# Flux error of the Scharfetter–Gummel formula with recombination

## 1. Premises and conventions

One mesh edge runs from node 0 at $x=0$ to node 1 at $x=h$. Let $s=x/h$, so $0\le s\le 1$.

- Steady state, one dimension, elementary charge $q>0$. Current density is positive along $+x$.
- Electron current density by drift and diffusion:
$$J=-q\mu n\,\frac{d\psi}{dx}+qD\,\frac{dn}{dx}.$$
- Mobility $\mu$ and temperature $T$ are constant on the edge, and $D=\mu V_T$ with $V_T=k_BT/q$ (Einstein relation for Boltzmann statistics).
- Composition is uniform, so the electrostatic potential $\psi$ alone drives the drift.
- $\psi$ is linear on the edge. Its rise in thermal units is
$$d=\frac{\psi_1-\psi_0}{V_T},\qquad \frac{d\psi}{dx}=\frac{V_T\,d}{h}.$$
- $J$ is linear on the edge, with constant slope $J'=dJ/dx$. Electron continuity reads
$$\frac{dJ}{dx}=qU,$$
where $U$ is recombination minus generation per volume and time. Linear $J$ therefore means constant $U$.
- The formula receives the exact nodal densities $n_0,n_1$. The error below is the error of the flux formula for these data.

The reference value is $J_{\rm mid}=J(h/2)$. Reason: in a box scheme the cell of a node ends at the midpoints of its two edges. Integrating the continuity equation over the cell gives a difference of midpoint currents.

**Claim.**
$$\boxed{J_{SG}-J_{\rm mid}=hJ'\,g(d),\qquad g(d)=\frac1d-\frac12\coth\frac d2,\quad g(0)=0}$$

## 2. The flux formula as a weighted mean

Insert $D=\mu V_T$ and the linear potential:
$$J=\frac{qD}{h}\left(\frac{dn}{ds}-d\,n\right).$$
Multiply by $e^{-ds}$ (here $ds$ in the exponent is the product of $d$ and $s$). The bracket becomes a total derivative:
$$\frac{d}{ds}\left(n\,e^{-ds}\right)=\frac{h}{qD}\,J\,e^{-ds}.$$
Integrate from $s=0$ to $s=1$:
$$n_1e^{-d}-n_0=\frac{h}{qD}\int_0^1 J\,e^{-ds}\,ds.\tag{1}$$
This holds for any continuous $J$ on the edge.

The Scharfetter–Gummel flux is the constant $J_{SG}$ that satisfies (1) with the same nodal densities:
$$n_1e^{-d}-n_0=\frac{h}{qD}\,J_{SG}\int_0^1 e^{-ds}\,ds.\tag{2}$$
For $d\neq0$ the integral is $(1-e^{-d})/d$. Solving (2) gives
$$J_{SG}=\frac{qD}{h}\,\frac{d\,(n_1e^{-d}-n_0)}{1-e^{-d}}
=\frac{qD}{h}\left[B(d)\,n_1-B(-d)\,n_0\right],\tag{3}$$
$$B(d)=\frac{d}{e^d-1},\qquad B(0)=1.$$
The two coefficients follow from $d\,e^{-d}/(1-e^{-d})=B(d)$ and $d/(1-e^{-d})=B(-d)$.

The left sides of (1) and (2) are equal. Hence
$$J_{SG}=\frac{\int_0^1 J\,e^{-ds}\,ds}{\int_0^1 e^{-ds}\,ds}.\tag{4}$$
$J_{SG}$ is a mean of the true current with positive weight $e^{-ds}$. It lies between the smallest and the largest value of $J$ on the edge. For $d>0$ the weight favours node 0, for $d<0$ node 1: the end with the lower potential.

## 3. The error for linear current

Write the current about the midpoint:
$$J=J_{\rm mid}+hJ'\left(s-\tfrac12\right).$$
Put this into (4). The constant part is reproduced, so
$$J_{SG}-J_{\rm mid}=hJ'\left(\langle s\rangle-\tfrac12\right),\qquad
\langle s\rangle=\frac{\int_0^1 s\,e^{-ds}\,ds}{\int_0^1 e^{-ds}\,ds}.\tag{5}$$
Integration by parts gives the numerator:
$$\int_0^1 s\,e^{-ds}\,ds=-\frac{e^{-d}}{d}+\frac{1-e^{-d}}{d^2}.$$
Divide by $(1-e^{-d})/d$:
$$\langle s\rangle=\frac1d-\frac{e^{-d}}{1-e^{-d}}=\frac1d-\frac1{e^d-1}.\tag{6}$$
Next,
$$\frac1{e^d-1}+\frac12=\frac{e^d+1}{2(e^d-1)}=\frac12\coth\frac d2.$$
Equations (5) and (6) then give the claim for $d\ne0$. For $d=0$ the weight is uniform, $\langle s\rangle=1/2$, and the error vanishes. $\square$

With $J'=qU$ the error is $qUh\,g(d)$. Mobility and nodal densities have dropped out.

## 4. Check through the density

Let $J_0=J(0)$, so $J=J_0+hJ's$. For $d\neq0$ the equation $dn/ds-d\,n=hJ/(qD)$ has the general solution
$$n(s)=C\,e^{ds}-\frac{h}{qDd}\left(J_0+\frac{hJ'}{d}+hJ's\right).\tag{7}$$
Proof by insertion: the exponential solves the homogeneous equation. The rest contributes $-h^2J'/(qDd)$ through $dn/ds$ and $(h/qD)(J_0+hJ'/d+hJ's)$ through $-d\,n$. The terms in $J'/d$ cancel.

Put $n(0)$ and $n(1)$ into (3). The exponential drops out because $B(d)e^d=B(-d)$. With $B(d)-B(-d)=-d$ the rest is
$$J_{SG}=-\frac1d\left[-d\left(J_0+\frac{hJ'}d\right)+B(d)\,hJ'\right]
=J_0+hJ'\left(\frac1d-\frac1{e^d-1}\right).$$
Subtracting $J_{\rm mid}=J_0+hJ'/2$ returns the claim.

## 5. Sign, limits and order in $h$

**Parity.** $1/d$ and $\coth(d/2)$ are odd, so $g(-d)=-g(d)$.

**Monotonicity.** For $d\ne0$,
$$g'(d)=-\frac1{d^2}+\frac1{4\sinh^2(d/2)}<0,$$
because $|\sinh y|>|y|$ for $y\neq0$. With $g(0)=0$, $g$ is negative for $d>0$ and positive for $d<0$, and $|g|$ grows with $|d|$.

**Small $|d|$.** Expand numerator and denominator of $\langle s\rangle$ to first order:
$$\langle s\rangle=\frac{\frac12-\frac d3+\dots}{1-\frac d2+\dots}=\frac12-\frac d{12}+\dots$$
The function $g$ is odd and analytic at 0, so
$$g(d)=-\frac d{12}+O(d^3).$$

**Large $|d|$.** $\coth(d/2)\to\pm1$ as $d\to\pm\infty$, hence
$$J_{SG}-J_{\rm mid}\to\mp\frac{hJ'}2,\qquad |J_{SG}-J_{\rm mid}|\to\frac{h|J'|}2.$$
The signed limit says that $J_{SG}$ tends to $J(0)$ for $d\to+\infty$ and to $J(h)$ for $d\to-\infty$. Since $0<\langle s\rangle<1$, the magnitude stays below $h|J'|/2$ for finite $d$.

$|g(d)|$, the magnitude of the flux error in units of $h|J'|$, is plotted against $|d|$ on logarithmic axes, together with its small-$|d|$ form $|d|/12$ and its limit 1/2. The exact curve follows the linear form at small $|d|$, then bends away below it and approaches the limit from below. The two limiting forms meet at $|d|=6$, where the exact value is 0.336.

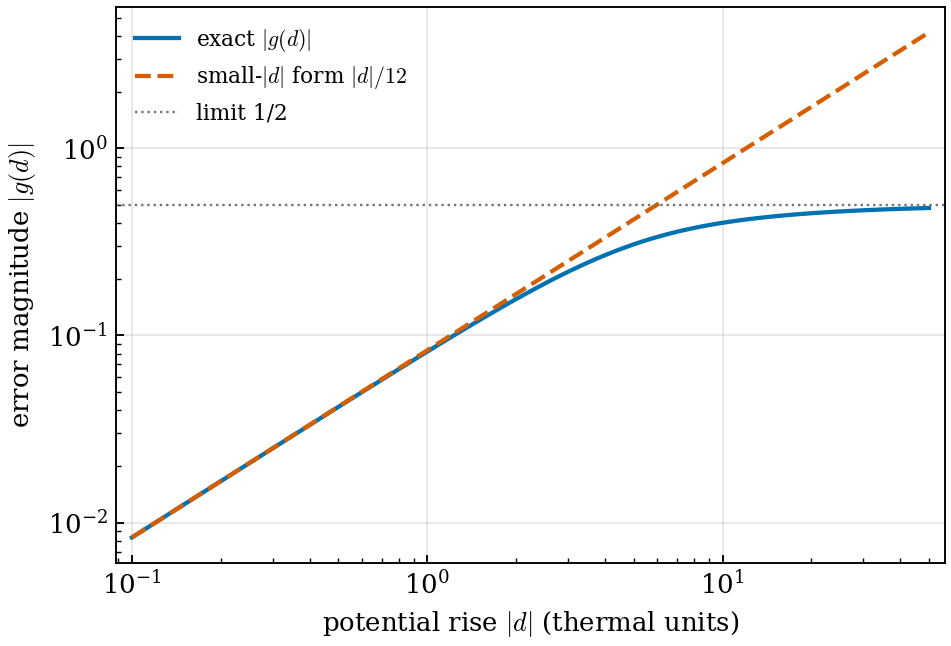

**Order.** Hold the potential gradient fixed and set $a=d/h$. Then
$$J_{SG}-J_{\rm mid}=hJ'g(ah)=-\frac{aJ'h^2}{12}+O(h^4).$$
The error is of second order in $h$ as $h\to0$ at fixed $a\ne0$. If $d\neq0$ is held fixed instead, it is proportional to $h$.

## 6. Total current: the two carrier errors add

Holes, with constant $D_p=\mu_pV_T$ and the same linear potential:
$$J_p=-\frac{qD_p}{h}\left(\frac{dp}{ds}+d\,p\right),\qquad \frac{dJ_p}{dx}=-qU.$$
The integrating factor is now $e^{+ds}$. The steps of Section 2 give
$$J_{p,SG}=\frac{qD_p}{h}\left[B(d)\,p_0-B(-d)\,p_1\right]
=\frac{\int_0^1J_p\,e^{ds}\,ds}{\int_0^1e^{ds}\,ds}.$$
The weight is that of Section 3 with $d$ replaced by $-d$. Therefore
$$J_{p,SG}-J_{p,\rm mid}=h(-qU)\,g(-d)=qUh\,g(d).$$
Both the slope and the argument change sign, so the hole error equals the electron error. The true total current $J_{\rm tot}=J+J_p$ is constant along the edge, and the sum of the two computed fluxes misses it by
$$J_{SG}+J_{p,SG}-J_{\rm tot}=2qUh\,g(d).\tag{8}$$

## 7. What the mesh does with the error

Take a row of edges with constant $D$, constant prescribed $U$ and constant potential gradient $aV_T$. Edge $i$ joins nodes $i$ and $i+1$ and has length $h_i$. Insert the exact densities into the box balance at node $i$:
$$J_{SG,i}-J_{SG,i-1}-qU\,\frac{h_i+h_{i-1}}2
=qU\left[h_ig(ah_i)-h_{i-1}g(ah_{i-1})\right].\tag{9}$$

**Equal edges.** The right side of (9) is zero. The exact nodal densities solve the discrete equations. With exact densities at both end nodes they are the unique solution: the difference $u_i$ of two solutions obeys
$$B(d)(u_{i+1}-u_i)=B(-d)(u_i-u_{i-1}),$$
so each increment is $e^d$ times the previous one. All increments share one sign, and they sum to zero because $u$ vanishes at both ends. Hence $u_i=0$ throughout.

The densities are then exact at the nodes, while each edge flux is displaced by the same amount $qUh\,g(d)$. Exact nodal densities do not imply exact edge currents. The midpoint current is recovered by
$$J_{\rm mid}=J_{SG}-qUh\,g(d).$$

**Unequal edges.** Use the small-$d$ form in (9) and divide by the cell width $(h_i+h_{i-1})/2$. The leading residual is
$$-\frac{qUa}{6}\,(h_i-h_{i-1}).$$
It is proportional to the change of edge length.

## 8. Illustration: model HgCdTe infrared photodiode

The temperature is 77 K. The junction parameters are assumed values of a model with uniform composition:

- depletion layer of assumed width 1000 nm, with its p side at $x=0$ and n side at larger $x$;
- assumed linear potential rise of 0.1 V across it;
- assumed uniform net generation $G=-U$ of 10²⁰ cm$^{-3}$ s$^{-1}$;
- assumed constant electron mobility of 10⁴ cm$^2$ V$^{-1}$ s$^{-1}$;
- assumed electron current density at $x=0$ of magnitude 10 A m$^{-2}$, directed along $-x$.

The mesh divides the layer into 5 equal edges. Consider the first.

**Edge data.** The thermal voltage is 6.64 mV. The edge length is $h=$ 200 nm, and the potential rise over it is $d=$ 3.01 thermal units. The slope $J'=-qG$ changes the current by $hJ'=$ −3.20 A m$^{-2}$ over the edge.

**True midpoint current.** $J_{\rm mid}=J_0+hJ'/2=$ −11.6 A m$^{-2}$.

**Nodal densities.** Choose the solution (7) with $C=0$. It gives $n_0=$ 6.91 × 10⁸ cm$^{-3}$ and $n_1=$ 8.91 × 10⁸ cm$^{-3}$.

**Flux formula.** With $B(d)=$ 0.156 and $B(-d)=$ 3.17, equation (3) gives $J_{SG}=$ −10.9 A m$^{-2}$.

**Error.** The closed form has $g(d)=$ −0.220 and gives
$J_{SG}-J_{\rm mid}=hJ'g(d)=$ 0.704 A m$^{-2}$,
in agreement with the difference of the two currents. The computed electron current is too small in magnitude by 6.07 % of the midpoint value. The sign follows from Section 2: for $d>0$ the weight favours node 0, where the generated electrons of this edge have not yet joined the current.

**Refinement.** The same layer with more edges gives the following errors. Each applies to all edges of its mesh, since $h$, $d$ and $J'$ are uniform. The last column uses (8) and assumes constant hole mobility.

| Edges | $h$ (nm) | $d$ | $g(d)$ | Electron error (A m$^{-2}$) | Total-current error (A m$^{-2}$) |
|---|---|---|---|---|---|
| 5 | 200 | 3.01 | −0.220 | 0.704 | 1.41 |
| 10 | 100 | 1.51 | −0.121 | 0.194 | 0.388 |
| 20 | 50 | 0.754 | −0.0622 | 0.0498 | 0.0997 |

The two halvings of $h$ reduce the error by factors of 3.63 and 3.89. The second factor is closer to 4, the limit set by the second-order law of Section 5.